## What slows the Born iteration for a quantum dot?

**Lecturer:** Model an InAs dot as one level $\varepsilon_0$ with energy-independent contact broadening $\Gamma=\Gamma_L+\Gamma_R>0$ and elastic self-energy $DG$, where $D>0$. At fixed energy $E$, iterate the retarded Green function:

$$G_{n+1}=\frac{1}{z-DG_n},\qquad z=\Delta+\frac{i\Gamma}{2},\qquad \Delta=E-\varepsilon_0 .$$

How does convergence respond when we change $\Gamma$, $D$ or $\Delta$?

**Student:** Why should the contacts matter? The iteration updates the scattering term and leaves $\Gamma$ alone.

**Lecturer:** Linearise about the fixed point $G$ with $\operatorname{Im}G<0$. Each step multiplies a small error by $D/(z-DG)^2=DG^2$, of modulus $\rho$. Define the scattering width $\Gamma_s=-2D\operatorname{Im}G$. The imaginary part of $1/G=z-DG$ gives $\Gamma_s/(D|G|^2)=\Gamma+\Gamma_s$, so

$$\rho=D|G|^2=\frac{\Gamma_s}{\Gamma+\Gamma_s}<1 .$$

Asymptotically, each decade of accuracy costs $N=\ln 10/\ln(1+\Gamma/\Gamma_s)$ steps, which diverges as $\Gamma_s/\Gamma\to\infty$.

**Student:** That doesn't settle the signs. $\Gamma_s$ itself depends on all three parameters.

**Lecturer:** Then eliminate it. Write $\sqrt D\,G=e^{-\theta-i\varphi}$ with $\theta>0$ and $0<\varphi<\pi$, so that $\rho=e^{-2\theta}$ and $N=\ln 10/(2\theta)$. Now $z=1/G+DG=2\sqrt D\cosh(\theta+i\varphi)$, and removing $\varphi$ leaves

$$\frac{\Delta^2}{4D\cosh^2\theta}+\frac{\Gamma^2}{16D\sinh^2\theta}=1 .$$

The left side falls with $\theta$ and $D$, and rises with $\Gamma$ and $|\Delta|$. Stronger contacts or detuning therefore speed convergence; stronger scattering slows it.

**Student:** So quadrupling $D$ quadruples $\Gamma_s$, and roughly the work?

**Lecturer:** Not at resonance, $\Delta=0$, where scattering also lowers $|G|$. There $|G|=2/(\Gamma+\Gamma_s)$, hence

$$\Gamma_s(\Gamma+\Gamma_s)=4D,\qquad \sinh\theta=\frac{\Gamma}{4\sqrt D}.$$

At resonance, quadrupling $D$ costs as much as closing one of two equal contacts. Since $\operatorname{arsinh}$ is concave for positive arguments, either change less than doubles $N$.

**Student:** Give me numbers, off resonance too.

**Lecturer:** Constant $\theta$ is an ellipse in the $z$ plane with foci $\pm2\sqrt D$, so

$$\cosh\theta=\frac{|z-2\sqrt D|+|z+2\sqrt D|}{4\sqrt D},\qquad \Gamma_s=\frac{\Gamma\rho}{1-\rho}.$$

For our model assume $\Gamma_L=\Gamma_R=$ 10 meV and $\sqrt D=$ 10 meV. The reference case is at resonance, with $N=N_0$; it is strongly coupled in the sense that $\Gamma>\Gamma_s$.

| Change | $\Gamma_s$ (meV) | $\rho$ | $N$ | $N/N_0$ |
|---|---|---|---|---|
| None | 12.4 | 0.382 | 2.39 | 1 |
| Both contacts doubled | 8.28 | 0.172 | 1.31 | 0.546 |
| One contact closed | 15.6 | 0.610 | 4.65 | 1.94 |
| $D$ quadrupled | 31.2 | 0.610 | 4.65 | 1.94 |
| Detuned to $\Delta=$ 30 meV | 2.67 | 0.118 | 1.08 | 0.450 |
| $\Gamma$ divided by 100 | 19.9 | 0.990 | 230 | 96.2 |
| Last two changes together | 0.0342 | 0.146 | 1.20 | 0.500 |

**Student:** The last row has almost closed contacts, yet beats the reference. Where is your divergence?

**Lecturer:** As $\Gamma\to0$, the focal formula gives $\cosh\theta\to\max\left(1,|\Delta|/2\sqrt D\right)$. For $|\Delta|\le2\sqrt D$, $N$ diverges; at resonance it does so as $2\sqrt D\,\ln 10/\Gamma$, which gives 230 steps for the weakened contacts. The last row has $|\Delta|>2\sqrt D$. There $\Gamma_s$ vanishes in proportion to $\Gamma$, their ratio stays finite, and $N$ tends to 1.20 steps per decade.

Compare the reference contacts, $\Gamma=$ 20 meV, with weakened ones, $\Gamma=$ 2 and 0.2 meV, in this plot of $N$ against $\Delta$ at fixed $\sqrt D=$ 10 meV. Well below $\Delta=2\sqrt D=$ 20 meV, $N$ grows roughly as $1/\Gamma$. Beyond that detuning the two weak-contact curves drop steeply and merge, so even almost closed contacts cost few steps.

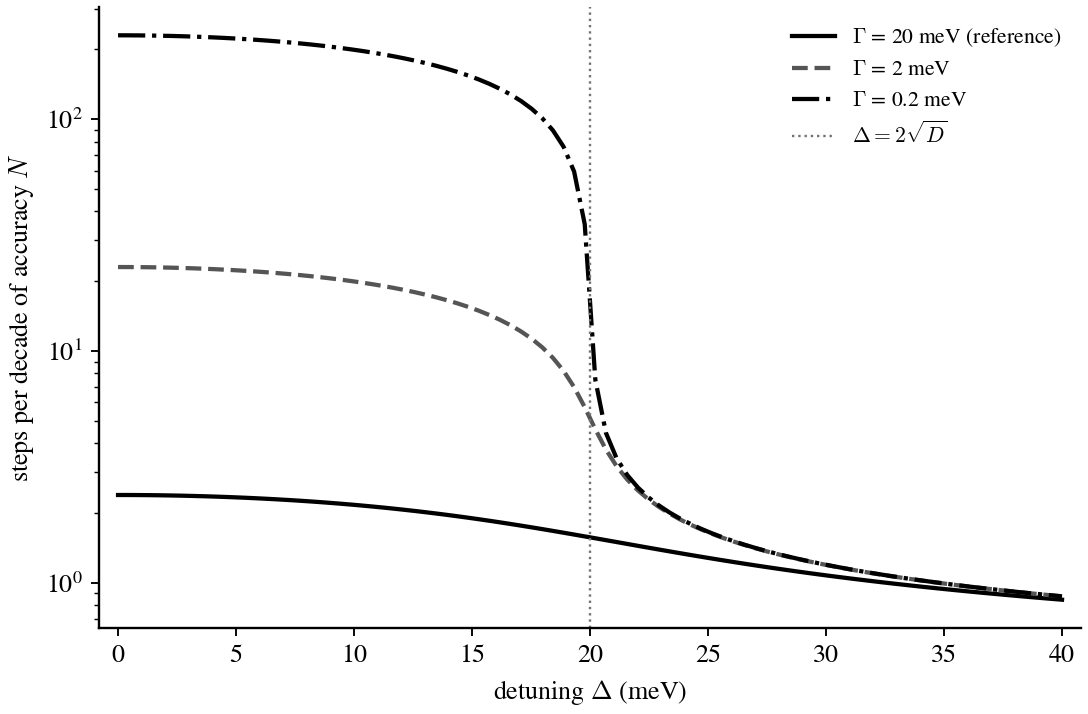

